Dear colleague,

Here are the shot-noise and projection-noise limits for a model of your boron-vacancy layer in hBN.

**Dimensions.** Take $N$ independent spins, each with one driven two-level transition. Its frequency $\nu_0$ shifts by $\gamma B/2\pi$ in a small static axial field $B$, with $\gamma=g\mu_B/\hbar$. After a time $t$, the uncertainty $\delta B$ is the standard deviation of the photon count divided by its slope with respect to $B$. The sensitivity $\eta=\delta B\sqrt t$ has the unit $\mathrm{T}/\sqrt{\mathrm{Hz}}$. Signal and variance both grow as $N$, and $\gamma$ must supply the tesla. With the dephasing time $T_2^*$ as the time scale, $\eta$ is therefore a function of dimensionless ratios times

$$\eta_0=\frac{1}{\gamma\sqrt{NT_2^*}}.$$

**Continuous-wave (CW) detection.** Assume Poisson counts at the rate $R(1-C/u)$, where $u=1+x^2$ and $x=2(\nu-\nu_0)/\Delta\nu$. This Lorentzian dip has depth $0<C<1$, full width at half maximum $\Delta\nu$ and off-resonant rate $R$. Its slope against $\nu$ has magnitude $4RC|x|/(u^2\Delta\nu)$, so

$$\eta_{\rm cw}=\frac{h\,\Delta\nu}{g\mu_BC\sqrt R}\,F,\qquad F=\frac{u^{3/2}}{4}\sqrt{\frac{u-C}{u-1}}.$$

Setting $dF/du=0$ gives $3u^2-(4+2C)u+3C=0$, whose root above 1 is

$$u=\tfrac13\left[2+C+\sqrt{(1-C)(4-C)}\right].$$

A shallow dip has $u\to4/3$, and a deep one has $u-1\simeq\sqrt{(1-C)/3}$. Substitution gives

$$F\simeq\frac{4}{3\sqrt3}\left(1-\frac{3C}{8}\right)\quad(C\ll1),\qquad F\simeq\frac{1+\sqrt{3(1-C)}}{4}\quad(C\to1).$$

The prefactor $4/(3\sqrt3)$ is thus the shallow-dip limit.

Drive strength links depth to width. Assume Bloch equations with transverse time $T_2^*$, optical repolarisation time $T_1$ and Rabi angular frequency $\Omega$, and put $S=\Omega^2T_1T_2^*$. The steady polarisation falls by the fraction $S/[1+S+(2\pi T_2^*)^2(\nu-\nu_0)^2]$. For fluorescence linear in polarisation, with saturated depth $C_0$,

$$C=\frac{C_0S}{1+S},\qquad \Delta\nu=\frac{\sqrt{1+S}}{\pi T_2^*}.$$

For $C_0\ll1$, $\eta_{\rm cw}\propto(1+S)^{3/2}/S$. This factor is $S^{-1}(1+3S/2)$ at weak drive and $S^{1/2}(1+3/(2S))$ at strong drive. The leading terms cross at $S=1$, and the minimum, at $S=2$, is

$$\eta_{\rm cw}\simeq\frac{4}{\gamma T_2^*C_0\sqrt R}\left(1-\frac{C_0}{4}\right).$$

**Ramsey detection.** Assume perfect preparation and instantaneous pulses. Each cycle takes a precession time $\tau$ plus an overhead $t_o$. At mid-fringe the bright-state probability is $(1+V\sin\gamma B\tau)/2$, with $V=\exp[-(\tau/T_2^*)^p]$ and $p>0$. A spin gives Poisson counts of mean $a$ when bright and $b$ when dark. Define $n=(a+b)/2$ and $c=(a-b)/(a+b)$.

At $B=0$ the slope per spin is $ncV\gamma\tau$. By the law of total variance, the variance is $n+c^2n^2$: shot noise plus projection noise. Averaging $N$ spins over $t/(\tau+t_o)$ cycles gives

$$\eta_{\rm R}=\frac{\hbar}{g\mu_B}\,\frac{\sigma_R\sqrt{\tau+t_o}\;e^{(\tau/T_2^*)^p}}{\tau\sqrt N},\qquad \sigma_R=\sqrt{1+\frac1k},\quad k=c^2n.$$

For $k\ll1$ shot noise dominates and $\sigma_R\simeq k^{-1/2}(1+k/2)$. For $k\gg1$ projection noise dominates and $\sigma_R\simeq1+1/(2k)$. The two variances are equal at $n=1/c^2$.

**Overhead.** With $s=\tau/T_2^*$ and $\theta=t_o/T_2^*$, we have $\eta_{\rm R}=\eta_0\sigma_RG$, where $G=\sqrt{s+\theta}\,e^{s^p}/s$. Its minimum obeys

$$ps^p=1-\frac{s}{2(s+\theta)}.$$

The left side rises from zero and the right side does not rise, so the root is unique. It moves from $s_0=(2p)^{-1/p}$ at $\theta=0$ to $s_\infty=p^{-1/p}$ as $\theta\to\infty$. Because $G$ is stationary there, first corrections follow from evaluating it at these limiting roots:

$$G\simeq(2ep)^{1/(2p)}\left(1+\frac{\theta}{2s_0}\right)\quad(\theta\ll s_0),$$

$$G\simeq(ep)^{1/p}\sqrt\theta\left(1+\frac{s_\infty}{2\theta}\right)\quad(\theta\gg s_\infty).$$

The leading terms cross at $\theta_\times=(2/ep)^{1/p}$, where the scaling of $\eta_{\rm R}$ changes from $(T_2^*)^{-1/2}$ to $(T_2^*)^{-1}$. For $p=1$,

$$s=\tfrac14\left(1-2\theta+\sqrt{1+12\theta+4\theta^2}\right),$$

with limits $\tfrac12+\theta$ and $1-1/(2\theta)$. Without overhead the optimum is $\tau=T_2^*/2$, and the projection-noise limit is $\sqrt{2e}\,\eta_0$.

**Your layer.** I assume these model parameters: $g$ = 2, $p=1$, 10¹² spins per cm² over 1 µm², $T_2^*$ = 100 ns, $t_o$ = 1000 ns, $c$ = 0.02 and $n$ = 0.001. The results belong to this model.

To compare protocols, assume that light is collected throughout the overhead, and that CW detection has the same bright and dark rates, with the spins bright off resonance. Then $R=Na/t_o$ and $C_0=c/(1+c)$. This gives $N$ = 10000 and $R$ = 1.02 × 10⁷ s⁻¹. At $S=2$ the dip has $C$ = 0.0131 and $\Delta\nu$ = 5.51 MHz. The optimum Ramsey time is 95.6 ns.

| Case | $\eta$ (nT/√Hz) |
|---|---|
| Ramsey, $\sigma_R=1$, no overhead | 0.419 |
| Ramsey, $\sigma_R=1$, with overhead | 1.62 |
| Ramsey, optical readout and overhead | 2560 |
| CW, $S=2$, optimum detuning | 3610 |

The model lies below the readout crossover, $n$ = 2500 photons per spin, and above the overhead crossover, $t_o$ = 73.6 ns. In this regime the leading term is

$$\eta_{\rm R}\simeq\frac{e\sqrt{t_o}}{\gamma T_2^*c\sqrt{nN}},$$

or 2440 nT/√Hz. Doubling $c$ or $T_2^*$ is therefore worth as much as quadrupling the photon yield. For small $c$, $k$ and $1/\theta$, dividing the two expansions gives

$$\frac{\eta_{\rm cw}}{\eta_{\rm R}}\simeq\frac4e\left(1+\frac c4-\frac k2-\frac1{2\theta}\right),$$

which is 1.405, against 1.411 from the full formulas. That ratio is your gain from changing CW to Ramsey detection. Removing the overhead at fixed $n$ would gain a further factor of 3.86, while reaching projection noise would gain the largest factor, $\sigma_R$ = 1580.

Reaching projection noise takes far more photons than the model layer gives, as the plot of $\eta_{\rm R}$ against $n$ shows for $N$ = 10000, $c$ = 0.02, $T_2^*$ = 100 ns and the optimum $\tau$. With the overhead $t_o$ = 1000 ns, $\eta_{\rm R}$ follows the leading term, falling as $n^{-1/2}$, until it bends near $n=1/c^2$ = 2500 and levels off at 1.62 nT/√Hz. Without overhead the curve lies lower by the factor 3.86 at every $n$ and approaches the projection-noise limit of 0.419 nT/√Hz.

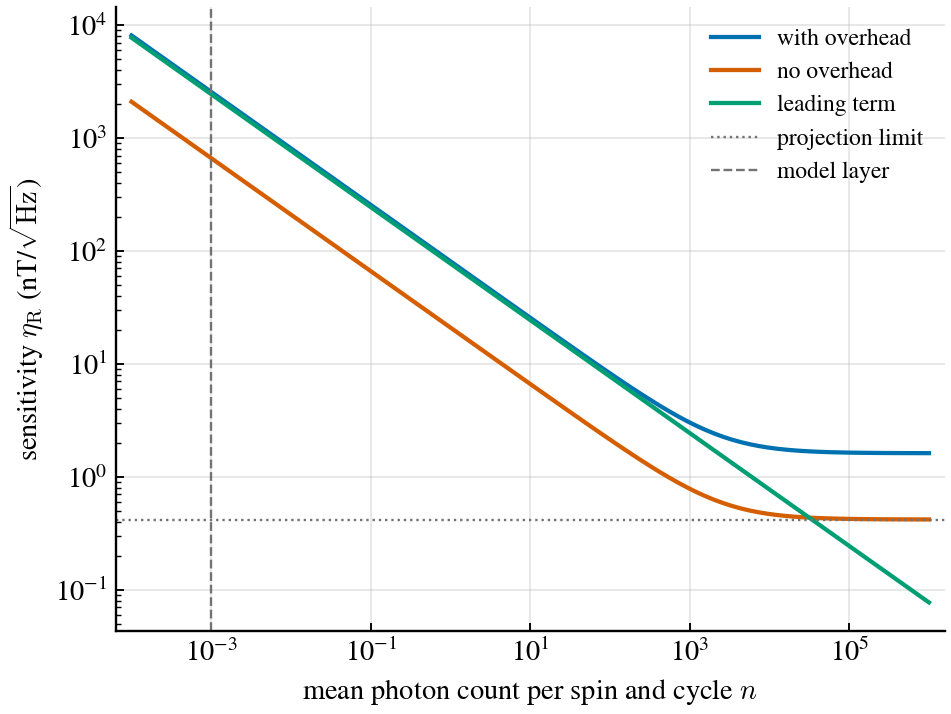

